# Lumped-parameter equation for dose to size

## Statement

A positive-tone resist of thickness $D$ is developed for a fixed time $t_d$. Let $s$ be the lateral distance from the centre of the opening and $z$ the depth below the top surface. The equation rests on these premises:

- The local dose is $E\,I(s)\,e^{-\alpha z}$, where $E$ is the incident dose, $I(s)$ the relative image intensity and $\alpha$ a constant absorption coefficient (natural logarithm).
- The development rate is proportional to the local dose to the power $\gamma$, and it is the same in all directions.
- The developer goes straight down at $s=0$, then sideways along the bottom to $s=x$.

Let $E(x)$ be the dose that puts the bottom edge at $x$, so that the opening has the full width $2x$. Let $E(0)$ be the dose that just clears the centre in the same time. Then

$$\left(\frac{E(x)}{E(0)}\right)^{\gamma}=1+\frac{J(x)}{D_{\rm eff}},\qquad J(x)=\int_0^x\left(\frac{I(s)}{I(0)}\right)^{-\gamma}ds,\qquad D_{\rm eff}=\frac{1-e^{-\alpha\gamma D}}{\alpha\gamma}.$$

The dose itself obeys

$$E(x)^{\gamma}=\frac{K}{t_d}\,e^{\alpha\gamma D}\,\bigl[D_{\rm eff}+J(x)\bigr],$$

where $K$ does not depend on $D$, $\alpha$, $x$ or $t_d$.

## Question

A thick absorbing model resist has a wide opening. Its assumed parameters are $\gamma$ = 4, $\alpha$ = 0.0005 nm$^{-1}$ and $D$ = 2000 nm. The assumed image is flat out to $s=a$ and then falls exponentially:

$$\frac{I(s)}{I(0)}=1\ \ (s\le a),\qquad \frac{I(s)}{I(0)}=e^{-(s-a)/\lambda}\ \ (s>a),$$

with $a$ = 1800 nm and $\lambda$ = 400 nm. The target is $x$ = 2000 nm.

How does the dose to size respond to each of the following changes, made one at a time?

1. The resist is thickened to 2500 nm.
2. The absorption coefficient is lowered to 0.0004 nm$^{-1}$.
3. The target $x$ is moved out to 2050 nm.
4. The development time is doubled.
5. The developer descends at the end of the image plateau, $s=a$, instead of at the centre.

## Starting point

For $x\ge a$ the image gives

$$J(x)=a+\frac{\lambda}{\gamma}\left(e^{\gamma(x-a)/\lambda}-1\right).$$

Here $D_{\rm eff}$ = 491 nm and $J$ = 2440 nm, so $E(x)/E(0)$ = 1.56. The vertical and lateral times are in the ratio $D_{\rm eff}:J$, so the lateral run takes the fraction 0.832 of the development time.

## Prediction by reasoning

**1. Thicker resist: more dose.** The whole lateral run now lies deeper, where the light is weaker. To restore the old dose at the bottom, $E$ must rise by the factor $e^{\alpha\,\Delta D}$. The added thickness also lengthens the descent, so the required factor is larger than this. The estimate is therefore slightly above 1.2840; the slope derived below sets the upper bound 1.2850. The ratio $E(x)/E(0)$ moves the other way, because $D_{\rm eff}$ grows with $D$.

**2. Weaker absorption: less dose.** Each part of the path gains light according to its depth. The logarithmic response $\partial\ln E/\partial\alpha$ equals the mean depth $\bar z$ of the path, weighted by the time spent at each depth. Here $\bar z$ = 1920 nm, close to the bottom because of the long lateral run. The estimated dose factor is $e^{\bar z\,\Delta\alpha}$ = 0.8251, with $\Delta\alpha<0$.

**3. Wider target: more dose.** The extra distance is developed at the dim end of the path. The logarithmic slope is

$$\frac{\partial\ln E}{\partial x}=\frac{1}{\gamma}\,\frac{(I(x)/I(0))^{-\gamma}}{D_{\rm eff}+J(x)}.$$

Over the given shift it predicts a dose factor of 1.032. This is a lower bound, since the slope grows with $x$ in this image. The clearing dose $E(0)$ stays the same.

**4. Longer development: less dose.** The product $E^{\gamma}t_d$ is fixed for a given path. Doubling $t_d$ multiplies both $E(x)$ and $E(0)$ by $2^{-1/\gamma}$ and leaves their ratio unchanged.

**5. Descent at the plateau edge: less dose.** The intensity at $s=a$ equals that at the centre, so the descent takes equally long. The lateral run across the plateau drops out. It had taken the fraction $\varphi=a/(D_{\rm eff}+J)$ = 0.614 of the time. Removing it allows the dose to fall by the factor $(1-\varphi)^{1/\gamma}$.

## Calculation

Inserting the changed values into the full equations gives these factors relative to the starting point:

| Change | Factor on $E(0)$ | Factor on $E(x)/E(0)$ | Factor on $E(x)$ |
|---|---|---|---|
| 1. Thicker resist | 1.29 | 0.998 | 1.28 |
| 2. Weaker absorption | 0.861 | 0.960 | 0.826 |
| 3. Wider target | 1 | 1.04 | 1.04 |
| 4. Doubled time | 0.841 | 1 | 0.841 |
| 5. Descent at $s=a$ | 1 | 0.788 | 0.788 |

To more figures, the first three factors on $E(x)$ are 1.2847, 0.8262 and 1.039. The first lies between its two bounds, and the other two lie above their slope estimates. All five signs agree with the reasoning.

## Proof of the equation

Write the rate as

$$R(s,z)=r_0\left(\frac{E\,I(s)\,e^{-\alpha z}}{E_r}\right)^{\gamma},$$

where $r_0$ is the rate at the reference dose $E_r$. Put $K=(E_r/I(0))^{\gamma}/r_0$. The descent at the centre takes

$$t_v=\int_0^D\frac{dz}{R(0,z)}=K E^{-\gamma}\int_0^D e^{\alpha\gamma z}\,dz
=K E^{-\gamma}\,\frac{e^{\alpha\gamma D}-1}{\alpha\gamma}
=K E^{-\gamma}e^{\alpha\gamma D}D_{\rm eff}.$$

The run along the bottom takes

$$t_l=\int_0^x\frac{ds}{R(s,D)}=K E^{-\gamma}e^{\alpha\gamma D}J(x).$$

Setting $t_v+t_l=t_d$ gives the equation for $E(x)^\gamma$. At $x=0$ the lateral time vanishes, so

$$E(0)^{\gamma}=\frac{K}{t_d}\,e^{\alpha\gamma D}D_{\rm eff}.$$

Division removes $K$, $t_d$ and the common exponential, and leaves the stated ratio. $\square$

## Proof of the response rules

The logarithm of the dose equation is

$$\ln E(x)=\alpha D+\frac1\gamma\ln\bigl(D_{\rm eff}+J\bigr)+\frac1\gamma\ln\frac{K}{t_d}.$$

**Thickness.** Since $\partial D_{\rm eff}/\partial D=e^{-\alpha\gamma D}$,

$$\frac{\partial\ln E}{\partial D}=\alpha+\frac{e^{-\alpha\gamma D}}{\gamma\,(D_{\rm eff}+J)}.$$

The second term is positive and falls as $D$ grows. Integration over $\Delta D>0$ therefore gives a dose factor above $e^{\alpha\Delta D}$ and below the exponential of the initial slope times $\Delta D$.

**Absorption.** The dose equation can also be written

$$E^{\gamma}=\frac{K}{t_d}\left[\int_0^D e^{\alpha\gamma z}dz+e^{\alpha\gamma D}J\right].$$

Each exponential is proportional to the time spent at its depth. Differentiation at fixed $J$ gives

$$\frac{\partial\ln E}{\partial\alpha}=\bar z=\frac{D\,J+(D-D_{\rm eff})/(\alpha\gamma)}{D_{\rm eff}+J}.$$

A second differentiation gives $\gamma$ times the time-weighted variance of the depth, which is positive. Hence $\ln E$ is convex in $\alpha$, and the tangent estimate $e^{\bar z\Delta\alpha}$ is a lower bound.

**Target.** The slope in $x$ follows from $dJ/dx=(I(x)/I(0))^{-\gamma}$. In the exponential part of the image, its derivative has the sign of $D_{\rm eff}+a-\lambda/\gamma$. This is positive here, so the slope grows with $x$.

**Place of descent.** If the developer descends at $s=u$ and then runs outwards to $x$, the same two integrals give

$$\left(\frac{E_u(x)}{E(0)}\right)^{\gamma}=\left(\frac{I(u)}{I(0)}\right)^{-\gamma}+\frac{1}{D_{\rm eff}}\int_u^x\left(\frac{I(s)}{I(0)}\right)^{-\gamma}ds.$$

For $u<a$ the right side falls with slope $-1/D_{\rm eff}$. For $u>a$ its slope is

$$e^{\gamma(u-a)/\lambda}\left(\frac{\gamma}{\lambda}-\frac1{D_{\rm eff}}\right),$$

which is positive when $D_{\rm eff}>\lambda/\gamma$. The model meets this condition, since $\lambda/\gamma$ = 100 nm. Among these paths, descent at $u=a$ thus needs the least dose:

$$\left(\frac{E_a(x)}{E(0)}\right)^{\gamma}=1+\frac{J(x)-a}{D_{\rm eff}}.$$

The required dose falls as the descent moves outwards across the plateau, reaches a sharp minimum at $u=a$ and rises steeply beyond it. The curve shows $E_u(x)/E(0)$ for the fixed target $x$ = 2000 nm, with $\gamma$ = 4, $\alpha$ = 0.0005 nm$^{-1}$, $D$ = 2000 nm, $a$ = 1800 nm and $\lambda$ = 400 nm.

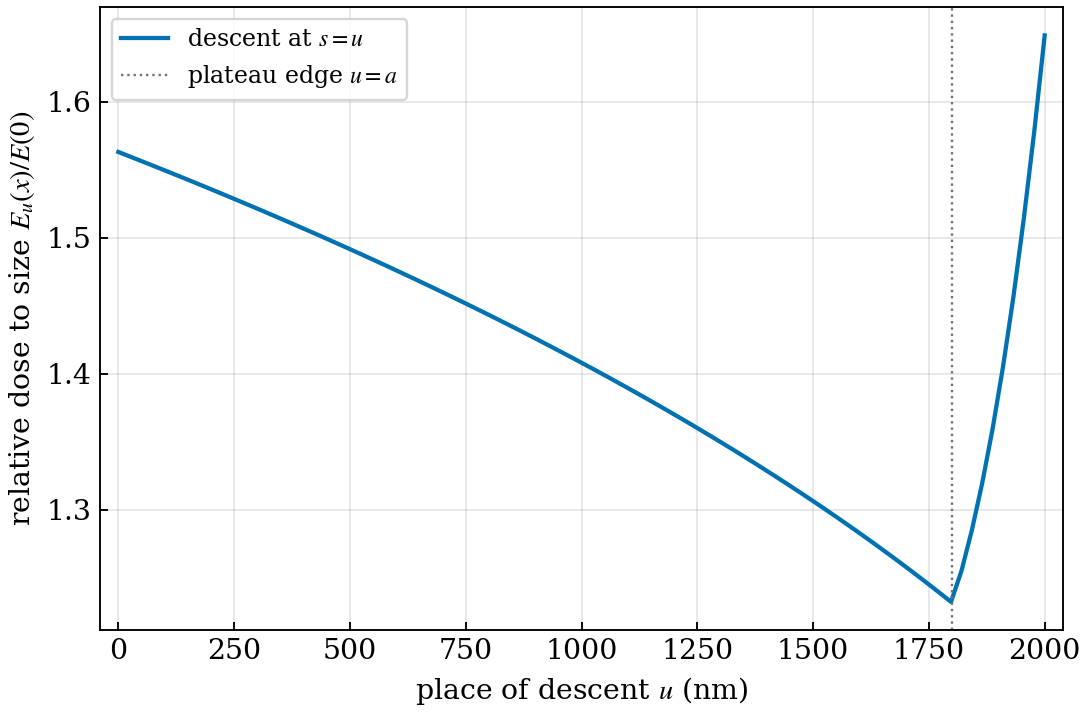

## Consequence for a wide opening

Let the plateau half-width $a$ grow while $x-a$ stays fixed. Then $J-a$ is constant. The dose for descent at the plateau edge does not change, but the dose for descent at the centre keeps rising.

If the development front reaches each point by the quickest path, the central path gives an upper bound on the dose to size. At the dose $E(x)$ the central path arrives at $t_d$, so the quickest path arrives no later.

The place of descent also changes the sensitivity of the edge. With descent at $s=a$, the slope $\partial\ln E/\partial x$ is larger by the factor $(D_{\rm eff}+J)/(D_{\rm eff}+J-a)$ = 2.59. A given small relative change in dose then moves the edge less by the same factor.